# Aperture width in absorbance-modulation lithography: limits and scaling

## Result

A photochromic layer is opened by writing light and closed by a second, confining wave that has nodes a distance $p$ apart. Let $R$ be the ratio of the peak back-conversion rate to the forward-conversion rate, and $\tau$ the optical depth of the fully opaque layer at the writing wavelength, in natural-logarithm units. The transmitted spot at a node has the full width at half maximum

$$w=\frac{2p}{\pi}\arcsin\frac{1}{\sqrt u},\qquad u=\frac{R(\tau-\ln 2)}{\ln 2},$$

provided that $\tau>\ln 2$ and $u\ge 1$. The half level is half of the transmission at the node, measured from zero. For $u\gg1$ the width falls as $1/\sqrt R$.

For $p=$ 300 nm, $\tau=$ 2 and $R=$ 30, the width is **25.5 nm**.

| Regime | Width or transmission |
|---|---|
| $u\gg 1$ | $w\simeq\dfrac{2p}{\pi\sqrt u}\left(1+\dfrac{1}{6u}\right)$ |
| $u=1+\epsilon$, $0<\epsilon\ll1$ | $w\simeq p\left[1-\dfrac{2}{\pi}\left(\sqrt\epsilon-\dfrac{\epsilon^{3/2}}{3}\right)\right]$ |
| $\tau\gg1$ at fixed $R$, with $R\tau\gg1$ | $w\simeq\dfrac{2p}{\pi}\sqrt{\dfrac{\ln2}{R\tau}}\left(1+\dfrac{\ln2}{2\tau}+\dfrac{\ln2}{6R\tau}\right)$ |
| $\tau\le\ln2$, or $u<1$ | transmission stays above one half; no $w$ |

## Premises

- The writing light is uniform along $x$. The confining intensity varies as $\sin^2(\pi x/p)$.
- Both conversions are first-order photoreactions, with rates proportional to the respective intensities. There is no thermal conversion, and the layer has reached its photostationary state.
- The conversion is uniform in depth. The last section replaces this premise.
- The transparent form does not absorb the writing light, which crosses the layer along straight rays at normal incidence.

## Dimensional analysis

The width can depend on $p$, the forward rate $k_f$, the peak back rate $k_b$ and $\tau$. These five quantities, $w$ included, involve length and time, so they form three dimensionless groups:

$$\frac{w}{p}=\Phi(R,\tau),\qquad R=\frac{k_b}{k_f}.$$

Two consequences follow. Scaling both intensities by one factor leaves $w$ unchanged. At fixed $R$ and $\tau$ the width is proportional to $p$ for small and large $p$ alike, with no correction term. The proof below goes further than dimensional analysis: $R$ and $\tau$ enter through the single group $u$.

## Proof of the width

Write $r(x)=R\sin^2(\pi x/p)$ for the local rate ratio. In the photostationary state the opaque fraction $f$ obeys $k_f f=k_f r(1-f)$, so $f=r/(1+r)$. The Beer–Lambert law gives the transmission

$$T(x)=\exp\left(-\frac{\tau r}{1+r}\right).$$

At a node $r=0$ and $T=1$. Between $x=0$ and $x=p/2$, $r$ rises steadily and $T$ falls steadily, so there is at most one half-level crossing on each side. Setting $T=1/2$ gives

$$\frac{\tau r}{1+r}=\ln2\quad\Longrightarrow\quad r=\frac{\ln2}{\tau-\ln2}\quad\Longrightarrow\quad\sin^2\frac{\pi x}{p}=\frac1u .$$

A positive $r$ requires $\tau>\ln2$, and a real $x$ requires $u\ge1$. The width is $w=2x$, which is the stated result.

## Regimes of the rate ratio

**Large $R$.** The series $\arcsin g=g+g^3/6+\dots$ with $g=1/\sqrt u$ gives the first row of the table. The logarithmic slope shows how the power law is reached. With $\theta=\pi w/(2p)$,

$$\frac{\partial\ln w}{\partial\ln R}=-\frac{\tan\theta}{2\theta}.$$

Since $\tan\theta>\theta$ for $0<\theta<\pi/2$, the width falls faster than $1/\sqrt R$ at finite $R$, and the slope tends to $-1/2$ as $R\to\infty$.

The transmission midway between nodes does not vanish in this limit:

$$T_{\min}=e^{-\tau R/(1+R)}=e^{-\tau}e^{\tau/(1+R)}\simeq e^{-\tau}\left(1+\frac{\tau}{R}\right).$$

Raising $R$ therefore narrows the spot without limit in this model, while the background stays above $e^{-\tau}$.

**$R$ near threshold.** The condition $u=1$ defines $R_1=\ln2/(\tau-\ln2)$. Put $R=R_1(1+\epsilon)$. Then $\arcsin(1/\sqrt{1+\epsilon})=\pi/2-\arctan\sqrt\epsilon$, and expanding the arctangent gives the second row of the table. At $R=R_1$ the half-level regions of neighbouring nodes meet and $w=p$.

**Small $R$.** Below $R_1$ there is no half-level crossing. For $R\ll1$ and $\tau R\ll1$ the modulation is shallow:

$$T_{\min}\simeq1-\tau R+\left(\tau+\frac{\tau^2}{2}\right)R^2 .$$

## Regimes of the optical depth

**Large $\tau$.** Here $1/u=(\ln2/R\tau)(1+\ln2/\tau+\dots)$. Its square root contributes the correction $\ln2/(2\tau)$, and the cubic term of the arcsine contributes $\ln2/(6R\tau)$. This is the third row of the table.

**$\tau$ near threshold.** The width reaches $p$ at $\tau_1=\ln2\,(1+1/R)$. For $\tau=\tau_1+\eta$ the second row applies with $\epsilon=R\eta/\ln2$.

**Small $\tau$.** With $\varphi=R/(1+R)$, the minimum is $T_{\min}\simeq1-\varphi\tau+\varphi^2\tau^2/2$. For $\tau\le\ln2$ it exceeds one half at every finite $R$.

Because both parameters act through $u$, their logarithmic slopes have the ratio

$$\frac{\partial\ln w/\partial\ln\tau}{\partial\ln w/\partial\ln R}=\frac{\tau}{\tau-\ln2}>1 .$$

A given small relative increase in optical depth thus narrows the spot more than the same relative increase in $R$.

## Crossovers

The large-$u$ asymptote $2p/(\pi\sqrt u)$ would equal $p$ at $u=4/\pi^2$, which lies outside the domain $u\ge1$. A usable marker is $w=p/2$, which occurs at $u=2$:

$$R=\frac{2\ln2}{\tau-\ln2}\qquad\text{or}\qquad\tau-\ln2=\frac{2\ln2}{R}.$$

A second crossover in $\tau$ lies at $\tau=2\ln2$. There, replacing $\tau-\ln2$ by $\tau$ changes the leading width by a factor $\sqrt2$. For $R\gg1$ the two crossovers enclose an intermediate range, $\ln2/R\ll\tau-\ln2\ll\ln2$, in which $w\propto(\tau-\ln2)^{-1/2}$. Beyond it, for $\tau\gg\ln2$, the law becomes $w\propto\tau^{-1/2}$.

## Numbers for the layer

With $p=$ 300 nm and $\tau=$ 2, the threshold is $R_1=$ 0.530 and the crossover $w=p/2$ lies at $R=$ 1.06. At $R=$ 30 the crossovers in optical depth lie at $\tau=$ 0.739 and 1.39. The layer is beyond all of these crossovers.

| $R$ | $u$ | $w$ (nm) | leading law (nm) |
|---|---|---|---|
| 1 | 1.89 | 156 | 139 |
| 3 | 5.66 | 82.9 | 80.3 |
| 30 | 56.6 | 25.5 | 25.4 |
| 300 | 566 | 8.03 | 8.03 |

At $R=$ 30 the background is $T_{\min}=$ 0.144. Doubling $R$ alone gives $w=$ 18.0 nm; doubling $\tau$ alone gives 16.0 nm. Solving the width formula for the rate ratio,

$$R=\frac{\ln2}{(\tau-\ln2)\sin^2(\pi w/2p)},$$

shows that a target of 10 nm at the original $\tau$ needs $R=$ 194.

The required rate ratio levels off at the threshold $R_1$ as the target width approaches $p$, whereas for narrow spots it merges with the leading law, $R\propto1/w^2$. The plot shows $R$ against the target width $w$ from both the full formula and the leading law, with $p=$ 300 nm and $\tau=$ 2 held fixed. Near $w=p$ the leading law underestimates the rate ratio needed.

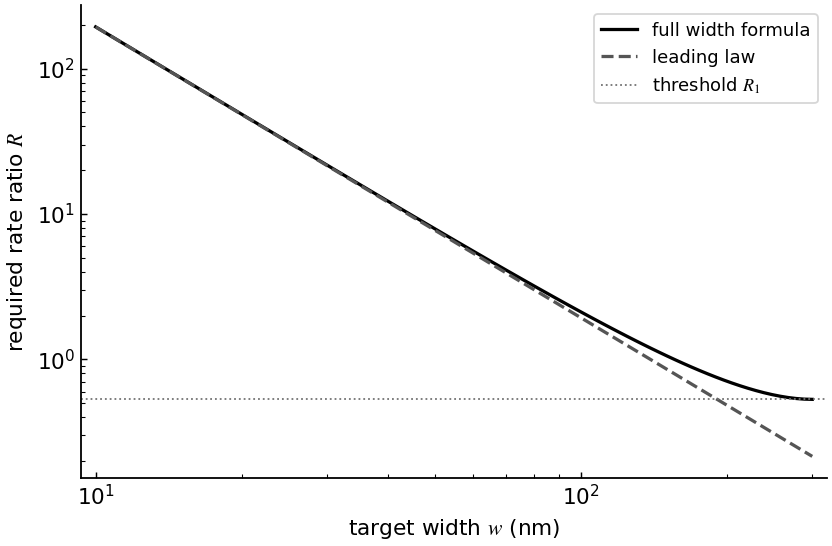

## Effect of attenuation on the conversion

Now let the writing light that drives the forward reaction weaken with depth, while the confining light remains unattenuated. Define $R$ and $r$ at the entrance face. With $y$ the writing intensity relative to its incident value and $\zeta$ the depth divided by the layer thickness, the opaque fraction is $r/(r+y)$, and

$$\frac{dy}{d\zeta}=-\frac{\tau r y}{r+y}.$$

Integrating from $y=1$ at the entrance to $y=1/2$ at the exit gives $\tau=\ln2+1/(2r)$. Hence

$$w_a=\frac{2p}{\pi}\arcsin\frac{1}{\sqrt{2R(\tau-\ln2)}},\qquad 2R(\tau-\ln2)\ge1 .$$

The threshold $\tau>\ln2$ and the large-$R$ scaling survive. In the narrow-spot limit the width is multiplied by $1/\sqrt{2\ln2}=$ 0.849. For the layer above, $w_a=$ 21.6 nm.